# Recalescence and the hypercooling limit of a solder bump

Dear colleague,

A bump that nucleates at an undercooling $\Delta T$ with $\Delta T\le L/c_l$ and loses no heat freezes the mass fraction $f^*=c_l\,\Delta T/L$ while it warms to its melting temperature. A bump that loses no heat freezes completely, with no later heat removal, if and only if $\Delta T\ge L/c_l$. Here $c_l$ is the specific heat of the liquid and $L$ is the latent heat at the melting temperature. Both statements follow from the first and second laws under the premises below.

## Premises and conventions

1. The Sn-Ag-Cu bump is replaced by a model material with one melting temperature $T_m$. Its solid, taken as a whole, has the same composition as its liquid, and the two coexist in equilibrium at $T_m$.
2. The pressure $p$ is constant. Interface energies, stored strain energy and the mass of the first nucleus are set to zero.
3. The specific heats $c_l$ of the liquid and $c_s$ of the solid are positive constants over the temperatures considered. I write $\Delta c=c_l-c_s$.
4. $L>0$ is the enthalpy per mass of liquid minus that of solid at $T_m$.
5. At nucleation the bump is entirely liquid, at rest and at the uniform temperature $T_n=T_m-\Delta T$, with $0<\Delta T<T_m$.
6. From nucleation to the end of recalescence no heat crosses the surface of the bump. At the end the bump is again at rest with a uniform temperature.
7. Once a nucleus exists, freezing and melting can both proceed, so the solid fraction settles where the entropy is largest for the given enthalpy and pressure.

The solid mass fraction is $f$, with $0\le f\le1$. All enthalpies $h$ and entropies $s$ are per unit mass.

## Step 1: the conserved quantity

With no heat exchanged and only pressure work done, the first law gives $\Delta U=-p\,\Delta V$ between the two states of rest. Since $p$ is constant,

$$\Delta(U+pV)=0. \tag{1}$$

The enthalpy at the end therefore equals the enthalpy at nucleation. The temperature may be non-uniform in between, because (1) compares the end states.

## Step 2: the enthalpy of a partly frozen bump

Let $h_0$ be the enthalpy of the liquid at $T_m$. Constant specific heats give

$$h_l(T)=h_0-c_l(T_m-T),\qquad h_s(T)=h_0-L-c_s(T_m-T). \tag{2}$$

Their difference is the latent heat at temperature $T$:

$$L(T)=h_l(T)-h_s(T)=L-\Delta c\,(T_m-T). \tag{3}$$

The symbol $L$ without an argument means $L(T_m)$. For a bump with solid fraction $f$ at uniform temperature $T$, weighting (2) by mass gives

$$h(f,T)=h_0-fL-c(f)(T_m-T),\qquad c(f)=(1-f)c_l+fc_s. \tag{4}$$

At nucleation $f=0$ and $T=T_n$, so the enthalpy is $h_0-c_l\Delta T$. Setting (4) equal to this value gives

$$c(f)\,(T_m-T)=c_l\Delta T-fL. \tag{5}$$

Equation (5) assigns one temperature $T(f)$ to each solid fraction. It does not yet say which fraction is reached.

## Step 3: freezing warms the bump

At constant enthalpy, $dh=0$. From (4), $\partial h/\partial T=c(f)$ and $\partial h/\partial f=h_s(T)-h_l(T)=-L(T)$. Hence

$$\frac{dT}{df}=\frac{L(T)}{c(f)}. \tag{6}$$

The sign of $L(T)$ remains to be found. Inserting (5) into (3) gives

$$L(T)=\frac{L\,c(f)-\Delta c\,(c_l\Delta T-fL)}{c(f)}.$$

Because $c(f)=c_l-f\Delta c$, the terms containing $f$ cancel in the numerator, and

$$L(T)=\frac{c_l\,L_n}{c(f)},\qquad L_n=L(T_n)=L-\Delta c\,\Delta T. \tag{7}$$

The latent heat thus has the same sign along the whole path as at nucleation. Writing

$$L_n=(L-c_l\Delta T)+c_s\Delta T \tag{8}$$

shows that $L_n>0$ whenever $c_l\Delta T\le L$. For larger undercoolings I take $L_n>0$ as a further premise: freezing at $T_n$ releases heat. Then (6) is positive, and $T(f)$ rises steadily from $T_n$.

## Step 4: which fraction is reached

At $T_m$ the phases are in equilibrium, so their Gibbs energies $h-T_ms$ are equal. The entropy of the liquid therefore exceeds that of the solid by $L/T_m$ there. With $s_0$ the entropy of the liquid at $T_m$, integrating $c/T$ gives

$$s_l=s_0+c_l\ln\frac{T}{T_m},\qquad s_s=s_0-\frac{L}{T_m}+c_s\ln\frac{T}{T_m}. \tag{9}$$

The entropy of the partly frozen bump is

$$s(f)=s_0+c(f)\ln\frac{T(f)}{T_m}-\frac{fL}{T_m}. \tag{10}$$

Its derivative along the path has a part from the change of phase and a part from the change of temperature. Using (6) in the second part,

$$\frac{ds}{df}=-(s_l-s_s)+\frac{c(f)}{T}\frac{dT}{df}
=\frac{L(T)}{T}-\frac{L}{T_m}-\Delta c\ln\frac{T}{T_m}\equiv A(T). \tag{11}$$

At $T=T_m$ the first two terms cancel and the logarithm vanishes, so $A(T_m)=0$. Since $dL(T)/dT=\Delta c$,

$$\frac{dA}{dT}=\frac{\Delta c}{T}-\frac{L(T)}{T^2}-\frac{\Delta c}{T}=-\frac{L(T)}{T^2}. \tag{12}$$

Multiplying (12) by (6) gives the curvature of the entropy along the path:

$$\frac{d^2s}{df^2}=-\frac{L(T)^2}{T^2c(f)}<0. \tag{13}$$

The entropy is strictly concave in $f$, so a stationary point is its one maximum. There are two cases.

**Case A: $c_l\Delta T\le L$.** By (5), the temperature equals $T_m$ when $fL=c_l\Delta T$. This fraction lies between 0 and 1, and $ds/df=A(T_m)=0$ there. It is the maximum, and the bump ends at $T_m$ with

$$\boxed{f^*=\frac{c_l\,\Delta T}{L}}\qquad(c_l\Delta T\le L). \tag{14}$$

**Case B: $c_l\Delta T>L$.** The right side of (5) is positive for every $f$ from 0 to 1, so $T(f)$ stays below $T_m$. The function $L(T)$ is linear in $T$ and positive at both $T_n$ and $T_m$, so it is positive between them. By (12), $A$ falls as $T$ rises and reaches zero at $T_m$; hence $A>0$ at every temperature on the path. The entropy grows up to $f=1$, and the bump freezes completely. Equation (5) with $f=1$ gives its final temperature:

$$T_1=T_m-\frac{c_l\Delta T-L}{c_s}=T_n+\frac{L_n}{c_s}. \tag{15}$$

The two cases meet at $c_l\Delta T=L$, where $f^*=1$ and the bump ends as a solid at $T_m$. Complete freezing without further heat removal therefore requires

$$\boxed{\Delta T\ge\Delta T_{\rm hyp}=\frac{L}{c_l}}. \tag{16}$$

This threshold is the hypercooling limit. By premise 5 it can be reached in the model if $L/c_l<T_m$.

## Step 5: why the specific heat of the solid drops out

The same end state can be computed by another route. First freeze the fraction $f$ at $T_n$, which releases $fL_n$. Then use this heat to warm the mixture by $\Delta T$, which takes $c(f)\Delta T$:

$$f\,(L-\Delta c\,\Delta T)=(c_l-f\Delta c)\,\Delta T. \tag{17}$$

The term $-f\Delta c\,\Delta T$ appears on both sides and cancels, leaving $fL=c_l\Delta T$, which is (14). If you insert the latent heat at the nucleation temperature, you must therefore pair it with the specific heat of the mixture. If you insert the latent heat at $T_m$, you must pair it with the specific heat of the liquid.

## Consequences for your measurements

**Heat still to be removed.** In case A the liquid left at $T_m$ is the fraction $1-f^*$. To freeze it at $T_m$ you must extract, per unit mass of bump,

$$q_{\rm rest}=(1-f^*)L=L-c_l\Delta T. \tag{18}$$

Cooling the liquid from $T_m$ to $T_n$ had already removed $c_l\Delta T$. The sum is $L$ for every undercooling in case A. Undercooling shifts part of the heat removal to the time before nucleation and leaves the total from liquid at $T_m$ to solid at $T_m$ unchanged.

**Heat lost during recalescence.** Suppose that premise 6 is relaxed and a heat $q$ per unit mass leaves before the bump reaches a uniform $T_m$. The final enthalpy is then lower by $q$, and the balance becomes

$$f=\frac{c_l\Delta T+q}{L},\qquad 0\le q\le L-c_l\Delta T. \tag{19}$$

A fraction measured at the start of the plateau thus exceeds (14) by $q/L$.

**A pad that warms with the bump.** Let a pad of specific heat $c_p$ and mass $\mu$ times that of the bump start at $T_n$ and end at $T_m$ with it, with no heat leaving the pair. The pad takes up $\mu c_p\Delta T$ per unit mass of bump, so

$$f=\frac{(c_l+\mu c_p)\Delta T}{L},\qquad \Delta T_{\rm hyp}=\frac{L}{c_l+\mu c_p}. \tag{20}$$

The first expression holds up to $f=1$, which defines the second. The pad raises the frozen fraction and lowers the limit.

## Numerical illustration: a bump undercooled by 60 K

The given undercooling is $\Delta T=$ 60 K. The model bump has these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 490 K |
| Latent heat $L$ at $T_m$ | 60000 J/kg |
| Specific heat of the liquid $c_l$ | 250 J/(kg K) |
| Specific heat of the solid $c_s$ | 230 J/(kg K) |
| Density $\rho$ | 7000 kg/m³ |
| Diameter $d$ of the bump, taken as a sphere | 0.1 mm |
| Cooling power $P$ after recalescence | 0.001 W |

Nucleation occurs at 430 K. The hypercooling limit from (16) is 240 K, so the undercooling falls short of it by 180 K, and case A applies. Equation (14) gives

$f^*=$ 0.250.

The bump returns to 490 K with this mass fraction solid and the fraction 0.750 still liquid.

Undercooling $\Delta T$ is varied in the figure, which shows the solid mass fraction at the end of recalescence without heat loss, with $L=$ 60000 J/kg and $c_l=$ 250 J/(kg K) held fixed. The fraction rises in proportion to $\Delta T$ up to the hypercooling limit at 240 K, where case A meets case B, and stays at 1 beyond it.

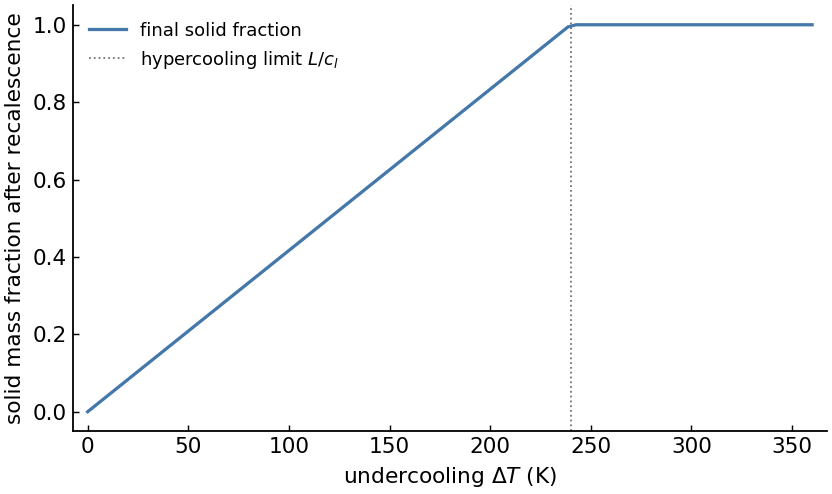

The route of Step 5 confirms the balance. The latent heat at nucleation is $L_n=$ 58800 J/kg, so freezing the fraction $f^*$ there releases 14700 J per kilogram of bump. Warming the resulting mixture by 60 K takes 14700 J per kilogram.

The second law is satisfied as well. Equation (10), taken between $f=0$ and $f=f^*$, gives the entropy produced,

$$s(f^*)-s(0)=c_l\left[\ln\frac{T_m}{T_n}-\frac{\Delta T}{T_m}\right],$$

which is 2.04 J/(kg K) and positive.

The mass $m=\pi\rho d^3/6$ is 3.67 × 10⁻⁹ kg. By (18), the heat still to be removed is $m(L-c_l\Delta T)=$ 1.65 × 10⁻⁴ J. If the assumed power $P$ is drawn steadily from the bump once recalescence has ended, the plateau at $T_m$ lasts

$$t=\frac{m\,(L-c_l\Delta T)}{P},$$

which is 0.165 s. These values belong to the model bump with the parameters in the table.